Collection from the field-free layer behind a back-illuminated pixel

RESULT AND CONVENTIONS

An electron born at depth z in the undepleted layer behind a back-illuminated pixel is collected with probability

η(z) = (1 + Sz/D) / (1 + Sd/D).   (1)

Depth is measured from the back surface, where z = 0. The layer ends at the depletion edge, where z = d. D is the diffusion coefficient of the electrons and S ≥ 0 is the recombination velocity of the back surface. The layer is p-type, so the electrons are minority carriers.

Five premises are shared by everything below.

P1. The layer has no electric field, and electrons diffuse in it with a constant D.
P2. No electron recombines in the bulk of the layer. The last section bounds the error that this causes when the bulk lifetime is finite.
P3. The back surface removes electrons at the rate S n(0) per unit area, where n is the electron density added by the light.
P4. An electron that arrives at the depletion edge is swept away by the field there, does not return, and counts as collected.
P5. The layer is unbounded sideways, and d, D and S are the same at every lateral position. The added electrons move independently and are too few to change D, S or the field.

"Collected" means arrival at the depletion edge under any pixel. η is therefore the summed share of the struck pixel and all its neighbours. Formula (1) contains no lateral coordinate, so it does not say how this sum is divided between them, which is the question of cross-talk.

READING THE FORMULA

For S > 0, define the length ℓ = D/S. Multiplying the numerator and denominator of (1) by ℓ gives

η(z) = (z + ℓ) / (d + ℓ),   1 − η(z) = (d − z) / (d + ℓ).   (2)

The probability is a straight line in z. It equals 1 at the depletion edge, and its extension reaches zero at z = −ℓ, behind the back surface. Two limits follow:

- S → 0: ℓ grows without bound and η → 1 at every depth.
- S → ∞: ℓ → 0 and η → z/d, which vanishes at the back surface.

Because η is linear in z, its average over any distribution of birth depths inside the layer equals η at the mean birth depth. Suppose light enters through the back surface and is absorbed with absorption length λ, so that births are distributed as exp(−z/λ). The mean depth of the births inside the layer is then

z̄ = λ − d / (exp(d/λ) − 1).   (3)

NUMBERS FOR A MODEL LAYER

Take a model of a silicon sensor at 200 K with an undepleted layer of d = 5 µm. The electron mobility is assumed to be μ = 2000 cm²/(V s). For non-degenerate electrons in thermal equilibrium with the lattice, the Einstein relation D = μkT/q, with q the elementary charge, gives D = 34.5 cm²/s.

Two back surfaces are compared, with assumed recombination velocities:

- Surface A: S = 10³ cm/s, so ℓ = 345 µm.
- Surface B: S = 10⁵ cm/s, so ℓ = 3.45 µm.

Formula (2) then gives these collection probabilities:

Birth depth | Surface A | Surface B
0 | 0.986 | 0.408
d/4 | 0.989 | 0.556
d/2 | 0.993 | 0.704
3d/4 | 0.996 | 0.852
d | 1 | 1

With an assumed absorption length λ = 1 µm, formula (3) gives a mean birth depth of 0.966 µm. The average collection probability of electrons born in the layer is then 0.988 for surface A and 0.522 for surface B.

The formula can also be solved for the surface. At z = 0 it reads η(0) = 1/(1 + Sd/D), hence

S = D (1 − η(0)) / (η(0) d).   (4)

A required η(0) of 0.95 allows S up to 3630 cm/s in this layer. Surface A meets the requirement and surface B does not.

How does the collection probability at each depth change as the back surface recombines faster? The plot shows η against S for four birth depths, with d = 5 µm and D = 34.5 cm²/s held fixed. Each curve falls from near 1 toward its limit z/d, and the curve for z = 0 crosses the required value between surfaces A and B.

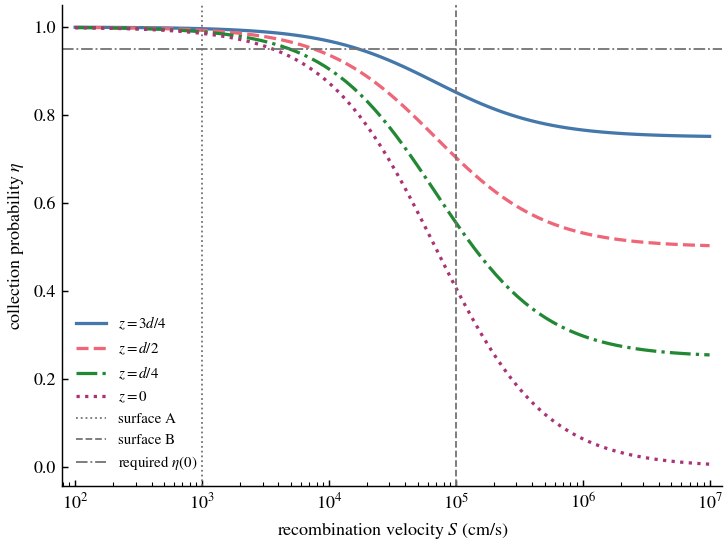

ROUTE 1: STEADY CURRENTS FROM A PLANE OF LIGHT

The idea is to create electrons steadily at one depth and to compare the two currents that carry them away.

Step 1. The source. Let electrons be created at a constant rate G per unit area on the plane z = z₀, with 0 < z₀ < d. The plane is lit uniformly and the layer is laterally uniform, so the steady density n depends on z alone. By the same symmetry, every electron born on the plane has the same chance of collection. That chance is the collected current divided by G.

Step 2. Constant currents. Fick's law gives the particle current density toward the depletion edge as −D dn/dz. In the steady state, without bulk recombination, this current cannot change with z except at the source. Two constant currents therefore leave the source plane: Jₛ toward the back surface and J_c toward the depletion edge. Conservation of electrons requires

G = Jₛ + J_c.   (5)

Step 3. Between the back surface and the source. Write n_b for the density at z = 0. By P3 the current into the surface is Jₛ = S n_b. In this region D dn/dz = Jₛ, so

n(z) = n_b (1 + Sz/D),   0 ≤ z ≤ z₀.   (6)

Step 4. Between the source and the depletion edge. By P4 the edge removes every arriving electron, which in the diffusion description means n(d) = 0. In this region −D dn/dz = J_c, so

n(z) = J_c (d − z)/D,   z₀ ≤ z ≤ d.   (7)

Step 5. Matching at the source. A jump of n at z₀ would demand an infinite diffusion current, so (6) and (7) agree there:

J_c = n_b (D + Sz₀) / (d − z₀).   (8)

Step 6. The total current. Inserting Jₛ = S n_b and (8) into (5) gives

G = n_b [S(d − z₀) + D + Sz₀] / (d − z₀) = n_b (D + Sd) / (d − z₀).   (9)

The terms in z₀ cancel in the bracket.

Step 7. The share collected. Dividing (8) by (9) removes n_b and the factor d − z₀:

η(z₀) = J_c/G = (D + Sz₀) / (D + Sd).

Dividing the numerator and denominator by D gives (1) at z = z₀. The end points z₀ = 0 and z₀ = d follow as limits. No step divided by S, so the case S = 0 is included.

ROUTE 2: ONE ELECTRON ON A LADDER OF SLABS

The idea is to follow a single electron and to ask what its next move does to its chance of collection. No density profile and no steady illumination are needed.

Step 1. The ladder. Cut the layer into N slabs of thickness a = d/N, with N ≥ 2. Slab j, with j = 0, 1, …, N − 1, begins at depth ja. Position N stands for the depletion edge. Sideways motion leaves j unchanged and, by P5, alters no rate, so j is the one coordinate to follow.

Step 2. The hopping rate. In an interior slab the electron hops to either neighbour at the same rate Γ, because there is no field to prefer a direction. In a time t it makes 2Γt hops on average. Each has length a and an independent random sign, so the mean square displacement is 2Γta². Diffusion in one dimension has mean square displacement 2Dt. Hence

Γ = D/a².   (10)

Step 3. The capture rate. From slab 0 the electron hops inward at rate Γ or is captured by the surface at some rate k. At density n, slab 0 holds na electrons per unit area, and their capture rate per unit area is kna. By P3 this equals Sn, so

k = S/a.   (11)

Step 4. The first event in slab 0. The next event is an inward hop with probability Γ/(Γ + k). With s = k/Γ = Sa/D this is 1/(1 + s). Let P_j be the probability that an electron now in slab j reaches position N before it is captured. An electron in slab 0 must first escape to slab 1, so

P₀ = P₁/(1 + s),   which means P₁ − P₀ = sP₀.   (12)

Step 5. The first event elsewhere. For 1 ≤ j ≤ N − 1 the next hop goes either way with probability 1/2:

P_j = (P_{j−1} + P_{j+1})/2,   which means P_{j+1} − P_j = P_j − P_{j−1}.   (13)

All increments along the ladder are therefore equal, and (12) gives their common value sP₀. Adding j of them to P₀ yields

P_j = P₀ (1 + js).   (14)

Step 6. The upper end. An electron at position N has been collected, so P_N = 1. This fixes P₀ = 1/(1 + Ns), and

P_j = (1 + js) / (1 + Ns).   (15)

Step 7. Back to depth. Since js = S(ja)/D and Ns = Sd/D, equation (15) is formula (1) evaluated at z = ja, for any number of slabs. For an arbitrary depth z, choose the slab that contains it and let a → 0. Then ja → z, and (15) becomes (1).

A check on slab 0. In the limit a → 0 the capture probability per stay in slab 0, s/(1 + s), goes to zero, yet the total capture probability does not. The reason is the number of returns. By (13), an electron in slab 1 reaches N before it next enters slab 0 with probability 1/N, because the chance rises in equal increments from 0 at slab 0 to 1 at position N. Each stay in slab 0 therefore ends in capture with probability s/(1 + s), or in an escape without return with probability 1/[N(1 + s)]. The final outcomes occur in the ratio s to 1/N, so

P₀ = (1/N) / (s + 1/N) = 1/(1 + Ns),

in agreement with (15). Finer slabs make each capture less likely and returns more likely, while the product Ns = Sd/D stays fixed.

WHAT EACH ROUTE ASSUMES

Both routes use P1 to P5. They use them at different places and add different premises of their own.

Route 1 assumes:

- Fick's law, which is where D enters.
- A steady state, so that the current is constant on each side of the source.
- A continuous density at the source and zero density at the depletion edge.
- Independent electrons, so that a ratio of currents is the probability for one electron.

It makes no statement about individual hops.

Route 2 assumes:

- Hops between neighbouring slabs, with rates that do not depend on the electron's past.
- Equal rates in both directions. A field would make them unequal, and the equal increments in (13) would no longer follow.
- A mean square displacement of 2Dt, which is where D enters.
- Surface capture from slab 0 at rate S/a, followed by the limit a → 0.

It needs neither a steady state nor a density gradient. The order of events decides the outcome, and the rates enter through the ratio k/Γ.

The shared premise P2 can be given a bound. Suppose that electrons also recombine in the bulk with lifetime τ. An electron whose path would last a time t without bulk recombination recombines on the way with probability 1 − exp(−t/τ), which is at most t/τ. The average loss is therefore at most t̄/τ, where t̄ is the mean duration of the path.

Route 1 supplies t̄. In its steady state the number of electrons per unit area equals Gt̄. The density is greatest at z₀, where (7) and J_c ≤ G give n(z₀) ≤ G(d − z₀)/D. Behind the source n stays below this value or equals it, and in front of the source it falls linearly to zero. Adding the areas of the rectangle and the triangle gives

t̄ ≤ z₀(d − z₀)/D + (d − z₀)²/(2D) = (d² − z₀²)/(2D) ≤ d²/(2D).   (16)

Bulk recombination thus lowers η by at most d²/(2Dτ), at every depth and for every S. For the model layer, with an assumed lifetime τ = 10⁻⁵ s, this bound is 3.63 × 10⁻⁴.